\section*{Germane with two exits: how the branching responds}

\textbf{Lecturer.} Germane decomposes at 1000 K and a total pressure of 1000 Pa through two channels:
\begin{equation}
\mathrm{GeH_4}\xrightarrow{\,1\,}\mathrm{GeH_2}+\mathrm{H_2},\qquad
\mathrm{GeH_4}\xrightarrow{\,2\,}\mathrm{GeH_3}+\mathrm{H}.
\end{equation}
Let $R$ be the number of $\mathrm{GeH_3}$ formed per $\mathrm{GeH_2}$ in these two steps. In which direction, and by what factor, does $R$ respond to each of these changes, made one at a time?
\begin{itemize}
\item[(a)] The pressure is raised tenfold.
\item[(b)] The pressure is raised without limit.
\item[(c)] Both microscopic rate constants, $k_1(E)$ and $k_2(E)$, are doubled at every energy $E$.
\item[(d)] The temperature is raised to 1100 K at fixed gas density.
\item[(e)] The temperature is raised to 1100 K at fixed pressure.
\end{itemize}

\textbf{Student.} For (a) to (c) I say no change. Collisions supply energy to both channels alike, and a common factor of two cancels from a ratio.

\textbf{Lecturer.} Then let us find out what is being averaged. A molecule collides at rate $\omega$, proportional to the gas density. Collisions are strong: each one leaves the molecule with an energy drawn from the Boltzmann distribution $f(E)$. Both channels are irreversible. Fresh germane enters with the distribution $f$ at the rate at which germane is consumed, so the state is steady. With $n(E)$ the normalised energy distribution, $k=k_1+k_2$, and $\lambda$ the total decomposition rate per molecule, gain equals loss at each energy:
\begin{equation}
(\omega+\lambda)\,f(E)=\bigl[\omega+k(E)\bigr]\,n(E).
\end{equation}
The factor $\omega+\lambda$ does not depend on energy and cancels from the ratio:
\begin{equation}
R(\omega)=\frac{N_2}{N_1},\qquad
N_i=\int\frac{k_i(E)\,f(E)}{\omega+k(E)}\,dE .
\label{eq:R}
\end{equation}

\textbf{Student.} The denominator $\omega+k$ is the same in both integrals. Doesn't that prove my point?

\textbf{Lecturer.} It would if the two channels drew on the same energies. Define the fraction of molecules at energy $E$ that leave that energy by collision rather than by reaction:
\begin{equation}
c(E)=\frac{\omega}{\omega+k(E)} .
\end{equation}
Let $\langle\cdot\rangle_i$ be an average over the reaction events of channel $i$, that is, with weight $k_if/(\omega+k)$. Differentiating $\ln N_i$ gives $d\ln N_i/d\ln\omega=-\langle c\rangle_i$, and therefore
\begin{equation}
S\equiv\frac{d\ln R}{d\ln\omega}=\langle c\rangle_1-\langle c\rangle_2 .
\label{eq:S}
\end{equation}

\textbf{Student.} That is a difference of two positive numbers. Why can't it be negative?

\textbf{Lecturer.} Here the premises on the rate constants enter. Let $k_1$, $k_2$ and $r=k_2/k_1$ all be non-decreasing in $E$ wherever channel 1 is open, and let channel 2 be closed wherever channel 1 is closed. Draw two energies $E$ and $E'$ independently from the events of channel 1. The larger energy has the larger or equal $r$ and the smaller or equal $c$, so
\begin{equation}
\bigl[r(E)-r(E')\bigr]\bigl[c(E)-c(E')\bigr]\le 0 .
\end{equation}
Averaging over both draws gives $\langle rc\rangle_1\le\langle r\rangle_1\langle c\rangle_1$. The events of channel 2 are those of channel 1 reweighted by $r$, so $\langle c\rangle_2=\langle rc\rangle_1/\langle r\rangle_1\le\langle c\rangle_1$. Since $c$ lies between 0 and 1, we have both sides:
\begin{equation}
0\le S\le 1 .
\label{eq:bound}
\end{equation}

\textbf{Student.} So $R$ cannot fall when pressure rises. In words, collisions rob channel 1 of a larger fraction of its events than channel 2?

\textbf{Lecturer.} Yes. And the upper bound limits the size. Integrating \eqref{eq:bound} over a tenfold rise of $\omega$ gives the prediction for (a): $R$ is multiplied by a factor between 1 and 10.

\textbf{Student.} Then in (b) it could grow forever.

\textbf{Lecturer.} Multiply both integrals in \eqref{eq:R} by $\omega$ and let $\omega\to\infty$. Then $c\to1$, and for finite thermal averages of $k_1$ and $k_2$
\begin{equation}
R_\infty=\frac{\int k_2 f\,dE}{\int k_1 f\,dE} .
\end{equation}
Because $R$ never decreases on the way there, $R(\omega)\le R_\infty$ at every pressure. The prediction for (b) is a rise to this ceiling.

\textbf{Student.} I still hold on to (c). Doubling both rate constants leaves $r(E)$ untouched, and it leaves $R_\infty$ untouched as well.

\textbf{Lecturer.} Both statements are right, but $R$ at finite pressure also depends on how the reactions compete with collisions. Insert the doubled rates in the weight:
\begin{equation}
\frac{2k_i}{\omega+2k}=\frac{k_i}{\omega/2+k} .
\end{equation}
Faster chemistry acts on $R$ exactly as a halved collision rate does. So in (c) $R$ does not rise, and its factor lies between $1/2$ and 1.

\textbf{Student.} Could pressure have no effect at all?

\textbf{Lecturer.} If $r$ is constant, the two sets of events have the same distribution, and \eqref{eq:S} gives $S=0$. A response to pressure needs a ratio $r$ that varies with energy.

\textbf{Student.} For (d) and (e) the distribution $f$ itself changes. Does the argument survive?

\textbf{Lecturer.} The pair argument does. For a size we need a model. Treat the nine vibrations of $\mathrm{GeH_4}$ as classical harmonic oscillators with
\begin{equation}
f(E)=\frac{E^{8}e^{-E/k_BT}}{8!\,(k_BT)^{9}},\qquad
k_i(E)=A_i\left(1-\frac{E_i}{E}\right)^{8}\quad(E>E_i),
\label{eq:model}
\end{equation}
and $k_i=0$ below $E_i$. The assumed thresholds are $E_1=$ 2.3 eV and $E_2=$ 3.5 eV. The assumed prefactors are $A_1=$ 10¹⁵ s$^{-1}$ and $A_2=$ 10¹⁶ s$^{-1}$. The collision rate is $\omega=Zp/k_BT$ with an assumed, temperature-independent $Z=$ 3 × 10⁻¹⁰ cm$^3$ s$^{-1}$. All numerical results below belong to this model.

\textbf{Student.} Does it satisfy the premises?

\textbf{Lecturer.} Each $k_i$ rises above its threshold. The ratio $r$ is zero between the thresholds, and above $E_2$ it is proportional to the eighth power of $(E-E_2)/(E-E_1)$, whose derivative is $(E_2-E_1)/(E-E_1)^2>0$.

Now hold $\omega$ fixed and differentiate with respect to $T$. The normalisation of $f$ contributes equally to both channels, which leaves
\begin{equation}
\left(\frac{\partial\ln R}{\partial\ln T}\right)_{\omega}
=\frac{\langle E\rangle_2-\langle E\rangle_1}{k_BT} .
\label{eq:T}
\end{equation}

\textbf{Student.} And how far apart are the two mean energies?

\textbf{Lecturer.} The events of channel $i$ have the weight $(E-E_i)^8e^{-E/k_BT}/(\omega+k)$. Without the denominator, the mean excess energy $\langle E-E_i\rangle_i$ would be $9k_BT$. The denominator grows with $E$, so by the pair argument it cannot raise that mean. Each excess thus lies between 0 and $9k_BT$, and
\begin{equation}
E_2-E_1-9k_BT\le\langle E\rangle_2-\langle E\rangle_1\le E_2-E_1+9k_BT .
\end{equation}
Integrate \eqref{eq:T} from $T$ to $T'$, with
\begin{equation}
B=\exp\left[\frac{E_2-E_1}{k_B}\left(\frac1T-\frac1{T'}\right)\right].
\end{equation}
At fixed density this gives
\begin{equation}
B\left(\frac{T}{T'}\right)^{9}\le\frac{R(T')}{R(T)}\le B\left(\frac{T'}{T}\right)^{9}.
\label{eq:Tbound}
\end{equation}
For (d) the factor must lie between 1.50 and 8.36, so $R$ rises.

\textbf{Student.} At fixed pressure the hotter gas is thinner. By your own theorem that pushes $R$ down.

\textbf{Lecturer.} It does, and \eqref{eq:bound} says how far. The collision rate falls by the factor $T/T'$, so this second step multiplies $R$ by something between $T/T'$ and 1. The lower limit for (e) becomes 1.37, still above 1, and the upper limit stays. Heating wins over thinning.

\textbf{Student.} Fine. Now show me that the integrals agree.

\textbf{Lecturer.} Put $x=(E-E_1)/k_BT$, $\alpha=E_1/k_BT$, $\delta=(E_2-E_1)/k_BT$, $w=\omega/A_1$ and $q=A_2/A_1$. Common factors cancel, and \eqref{eq:R} becomes
\begin{equation}
R=\frac{q\displaystyle\int_\delta^\infty\frac{(x-\delta)^8e^{-x}}{D(x)}\,dx}
{\displaystyle\int_0^\infty\frac{x^8e^{-x}}{D(x)}\,dx},
\end{equation}
\begin{equation}
D(x)=w+\left(\frac{x}{x+\alpha}\right)^8+q\left(\frac{\max(x-\delta,0)}{x+\alpha}\right)^8 .
\end{equation}
For $w\to\infty$ the denominators cancel, and shifting $x$ by $\delta$ gives the ceiling
\begin{equation}
R_\infty=q\,e^{-\delta}=\frac{A_2}{A_1}\,e^{-(E_2-E_1)/k_BT}.
\end{equation}
At the starting point $\omega=$ 2.17 × 10⁷ s$^{-1}$ and $R=$ 5.95 × 10⁻⁹. The ceiling at 1000 K is $R_\infty=$ 8.96 × 10⁻⁶. The five changes give:

\begin{center}
\begin{tabular}{llll}
\hline
Change & Predicted factor & Calculated factor & New $R$\\
\hline
(a) pressure tenfold & 1 to 10 & 2.30 & 1.37 × 10⁻⁸\\
(b) pressure without limit & up to the ceiling & 1510 & 8.96 × 10⁻⁶\\
(c) both $k_i(E)$ doubled & $1/2$ to 1 & 0.816 & 4.85 × 10⁻⁹\\
(d) 1100 K, fixed density & 1.50 to 8.36 & 4.83 & 2.87 × 10⁻⁸\\
(e) 1100 K, fixed pressure & 1.37 to 8.36 & 4.71 & 2.80 × 10⁻⁸\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Where does the size in (a) come from? I see the limits, but not why the factor lands where it does.

\textbf{Lecturer.} Look at the two averages in \eqref{eq:S}. At the starting point $\langle c\rangle_1=$ 0.308 and $\langle c\rangle_2=$ 1.68 × 10⁻⁵, so $S=$ 0.308. A one per cent rise in pressure therefore raises $R$ by about 0.308 per cent. Over the full tenfold rise, $S$ must be integrated along the way, and that is what the table contains.

\textbf{Student.} Then how much pressure would bring $R$ to half its ceiling?

\textbf{Lecturer.} Since $S\le1$, $R$ grows no faster than in proportion to $p$. Starting from $R$, reaching $R_\infty/2$ takes a pressure of at least
\begin{equation}
p_{\min}=p\,\frac{R_\infty}{2R},
\end{equation}
which is 753 kPa here.

$R$, the number of $\mathrm{GeH_3}$ formed per $\mathrm{GeH_2}$, is plotted against pressure at a fixed temperature of 1000 K, with the thresholds, prefactors and $Z$ of the model unchanged. It rises over the whole range and levels off at the ceiling $R_\infty$.

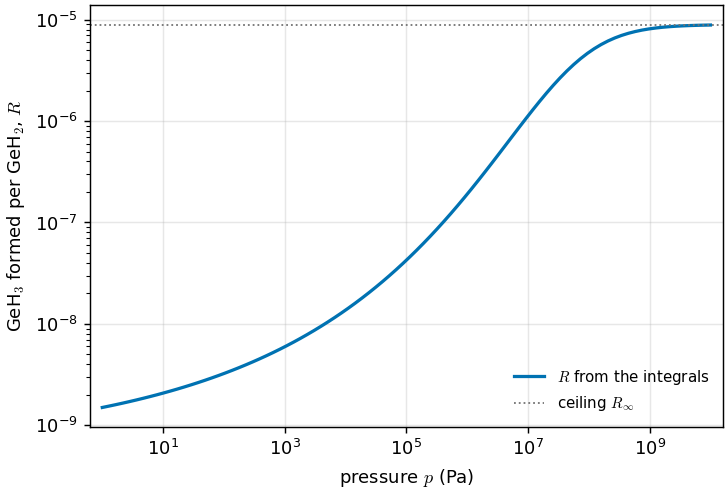

\textbf{Student.} So my error in (a) and (c) was the same one. I compared the channels at one energy, while pressure changes which energies contribute.

\textbf{Lecturer.} And that fixes both signs: more collisions per reaction shift the events toward energies where channel 2 has the larger share, and fewer collisions per reaction shift them back.